\section{Resonance frequency and linewidth from light shifts and scattering rates}

A sodium atom at rest is modelled by a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$ and coupled by a real dipole matrix element $d$ along the polarization of the light. The excited population decays by spontaneous emission into free space at the rate
\begin{equation}
\Gamma=\frac{\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3}.
\label{eq:gamma}
\end{equation}
The field $E_0\cos\omega t$ has the intensity $I=\varepsilon_0cE_0^2/2$ and is switched on adiabatically. We define $\Omega=dE_0/\hbar$ and $\Delta=\omega-\omega_0$, and take $\Gamma\ll|\Delta|$.

\subsection*{Problem}

Two beams of unknown intensity are applied one at a time. For each, the shift $U$ of the ground level and the photon scattering rate $\Gamma_{\rm sc}$ are recorded. The readings are made for this exercise, so the inferred parameters are those of the model.
\begin{center}
\begin{tabular}{cccc}
beam $j$ & wavelength (nm) & $U/h$ (MHz) & $\Gamma_{\rm sc}$ (s$^{-1}$)\\
\hline
1 & 532 & 3.33 & 4.9\\
2 & 570 & 2.49 & 9.8
\end{tabular}
\end{center}
The errors are independent, with relative standard deviations $s_U=1\,\%$ for each shift and $s_{\rm sc}=2\,\%$ for each rate. The wavelengths are taken as free of error. Find $\omega_0$, $\Gamma$ and the two intensities, with their uncertainties.

\subsection*{Shift and scattering rate}

In the rotating-wave approximation (RWA), the Hamiltonian in the frame rotating at $\omega$ is $-\hbar\Delta|e\rangle\langle e|-(\hbar\Omega/2)(|e\rangle\langle g|+|g\rangle\langle e|)$. The eigenvalue that vanishes with $\Omega$ is
\begin{equation}
U=\frac{\hbar}{2}\,\mathrm{sgn}(\Delta)\left[\sqrt{\Delta^2+\Omega^2}-|\Delta|\right]
=\frac{\hbar\Omega^2}{4\Delta}\left[1-\frac{\Omega^2}{4\Delta^2}+\dots\right].
\label{eq:rwa}
\end{equation}
For $\Omega\ll|\Delta|$ this dressed state has the excited population $\Omega^2/4\Delta^2$. If also $|\Delta|\ll\omega_0$, multiplying by $\Gamma$ gives the scattering rate, and hence the near-resonance relation $\hbar\Gamma_{\rm sc}=(\Gamma/\Delta)U$.

To retain the counter-rotating term, write the state to first order in $\Omega$ as $|g\rangle+b(t)|e\rangle$. The equation $i\dot b=\omega_0b-\Omega\cos\omega t$ has the driven solution
\begin{equation}
b=\frac{\Omega}{2}\left[\frac{e^{-i\omega t}}{\omega_0-\omega}+\frac{e^{i\omega t}}{\omega_0+\omega}\right].
\end{equation}
The induced dipole is $2d\,\mathrm{Re}\,b=\alpha E_0\cos\omega t$, with the polarizability $\alpha=2\omega_0d^2/[\hbar(\omega_0^2-\omega^2)]$. The second-order shift is the time average of $-\hbar\Omega\,b\cos\omega t$. With Eq.~\eqref{eq:gamma} it becomes
\begin{equation}
U=-\frac{\alpha E_0^2}{4}
=-\frac{3\pi c^2\Gamma}{2\omega_0^3}\left[\frac{1}{\omega_0-\omega}+\frac{1}{\omega_0+\omega}\right]I.
\label{eq:U}
\end{equation}
Both measured shifts are positive, so both beams are blue-detuned. The mean power radiated by the dipole, given by Larmor's formula and divided by $\hbar\omega$, is the scattering rate:
\begin{equation}
\Gamma_{\rm sc}=\frac{\omega^3\alpha^2E_0^2}{12\pi\varepsilon_0\hbar c^3}
=\frac{2\omega^3U^2}{3\pi\hbar c^2I}.
\label{eq:sc}
\end{equation}
The intensity cancels from the ratio
\begin{equation}
r\equiv\frac{\hbar\Gamma_{\rm sc}}{U}
=\frac{2\Gamma\omega^3}{\omega_0^2(\omega^2-\omega_0^2)}
=\frac{\Gamma}{\Delta}\,\frac{2\omega^3}{\omega_0^2(\omega+\omega_0)},
\label{eq:r}
\end{equation}
whose last factor tends to one as $\omega\to\omega_0$.

\subsection*{Inversion}

The atom enters Eqs.~\eqref{eq:U} and \eqref{eq:sc} through the single quantity $\alpha(\omega)$. One beam therefore yields $\alpha$ and $I$, but cannot separate $\omega_0$ from $\Gamma$, even if $I$ is known. Two frequencies suffice, because by Eq.~\eqref{eq:r} the quantity $y=\omega^3/r=\omega_0^2(\omega^2-\omega_0^2)/2\Gamma$ is linear in $\omega^2$. The zero and the slope of this line give
\begin{equation}
\omega_0^2=\frac{y_1\omega_2^2-y_2\omega_1^2}{y_1-y_2},\qquad
\Gamma=\frac{\omega_0^2(\omega_1^2-\omega_2^2)}{2(y_1-y_2)}.
\label{eq:inv}
\end{equation}
For $\omega_1>\omega_2$ and positive ratios, a solution with $\omega_0^2>0$ and $\Gamma>0$ exists if $r_2/r_1>\omega_2/\omega_1$. The data give $r_1=2.34 \times 10^{-7}$ and $r_2=6.26 \times 10^{-7}$, which meet this condition. Each intensity follows from Eq.~\eqref{eq:sc}.

\subsection*{Propagation of errors}

We work to first order in the errors. The relative errors $\epsilon_j=\delta r_j/r_j$ are independent, each with the standard deviation $s=(s_U^2+s_{\rm sc}^2)^{1/2}=2.2\,\%$. Put $D_j=\omega_j^2-\omega_0^2$. Logarithmic differentiation of $y_1/y_2=D_1/D_2$ gives $\epsilon_2-\epsilon_1=2\omega_0\,\delta\omega_0\,(1/D_2-1/D_1)$, or
\begin{equation}
\frac{\delta\omega_0}{\omega_0}=K(\epsilon_2-\epsilon_1),\qquad
K=\frac{D_1D_2}{2\omega_0^2(D_1-D_2)}=0.0496.
\end{equation}
Differentiating $\Gamma=r_1\omega_0^2D_1/2\omega_1^3$ and inserting this result gives
\begin{equation}
\frac{\delta\Gamma}{\Gamma}=(1+B)\epsilon_1-B\epsilon_2,\qquad
B=\frac{D_2(\omega_0^2-D_1)}{\omega_0^2(D_1-D_2)}=0.337.
\end{equation}
Both coefficients diverge as $\omega_2\to\omega_1$, where the two beams carry the same information. A common calibration error of the rates, $\epsilon_1=\epsilon_2$, leaves $\omega_0$ unchanged and passes in full into $\Gamma$. For independent errors the variances add:
\begin{equation}
\frac{\sigma_{\omega_0}}{\omega_0}=\sqrt2\,Ks,\qquad
\frac{\sigma_\Gamma}{\Gamma}=s\sqrt{(1+B)^2+B^2}.
\end{equation}
The covariance of the two relative errors is $-K(1+2B)s^2$, which corresponds to a correlation coefficient of $-0.86$. With $\lambda_0=2\pi c/\omega_0$, the result is
\begin{equation}
\lambda_0=(589.4\pm0.9)\ \mathrm{nm},\qquad
\frac{\Gamma}{2\pi}=(9.96\pm0.31)\ \mathrm{MHz}.
\end{equation}
The intensities are $I_1=98.7$ and $I_2=22.4$ kW/cm$^2$. Since $I\propto U^2/\Gamma_{\rm sc}$, each has the relative uncertainty $(4s_U^2+s_{\rm sc}^2)^{1/2}=2.8\,\%$.

\subsection*{Consistency of the premises}

With the inferred parameters, $\Omega/\Delta$ and $\Gamma/\Delta$ are larger for beam 2, where they equal $7.7 \times 10^{-4}$ and $5.8 \times 10^{-7}$. The premises of weak driving and large detuning thus hold for both beams.

The last factor in Eq.~\eqref{eq:r} equals $1.29$ at 532 nm. Dropping it, and solving the near-resonance relation $r_j=\Gamma/\Delta_j$ with the same data, would give $\lambda_0=595.4$ nm and $\Gamma/2\pi=14.1$ MHz. These values lie $6.5$ and $13.3$ standard deviations above the results of Eq.~\eqref{eq:inv}, so for both parameters the bias from dropping this factor exceeds the statistical error.

Dropping the last factor in Eq.~\eqref{eq:r} changes the extrapolation from the two beams to the resonance, where $1/r$ extrapolates to zero. The figure shows $1/r$ against the wavelength for the full ratio and for the near-resonance relation, each with its own inferred $\omega_0$ and $\Gamma$. Both curves pass through the two readings, so these data cannot tell them apart, but the first reaches zero at 589.4 nm and the second at 595.4 nm.

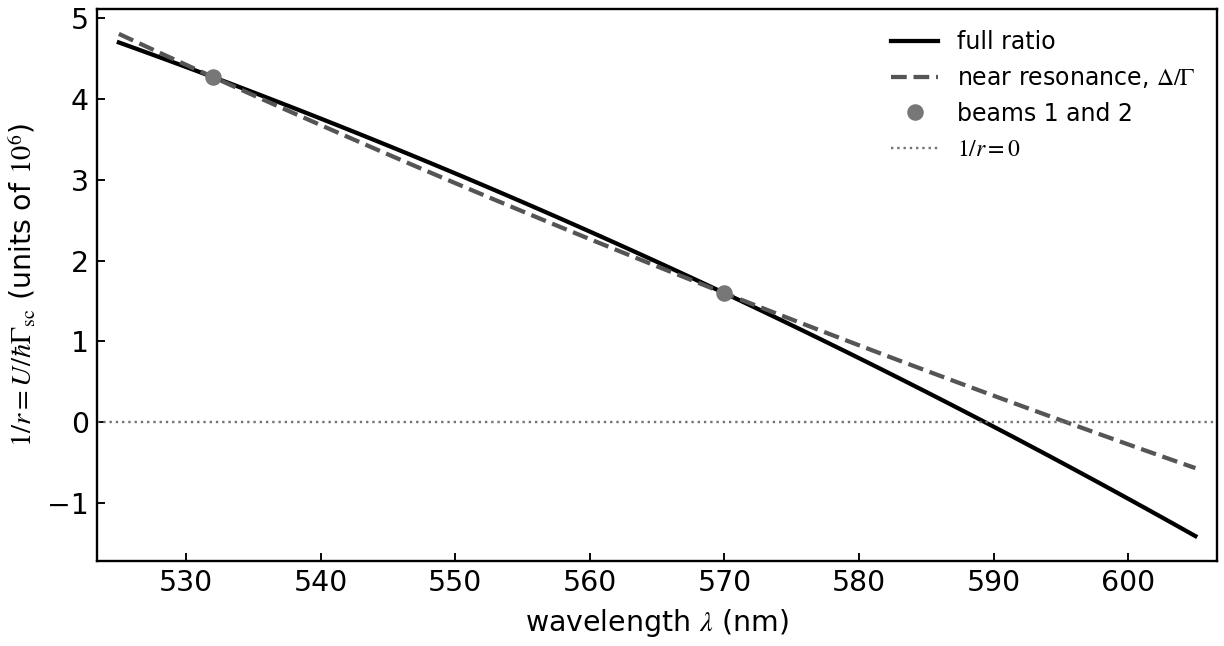

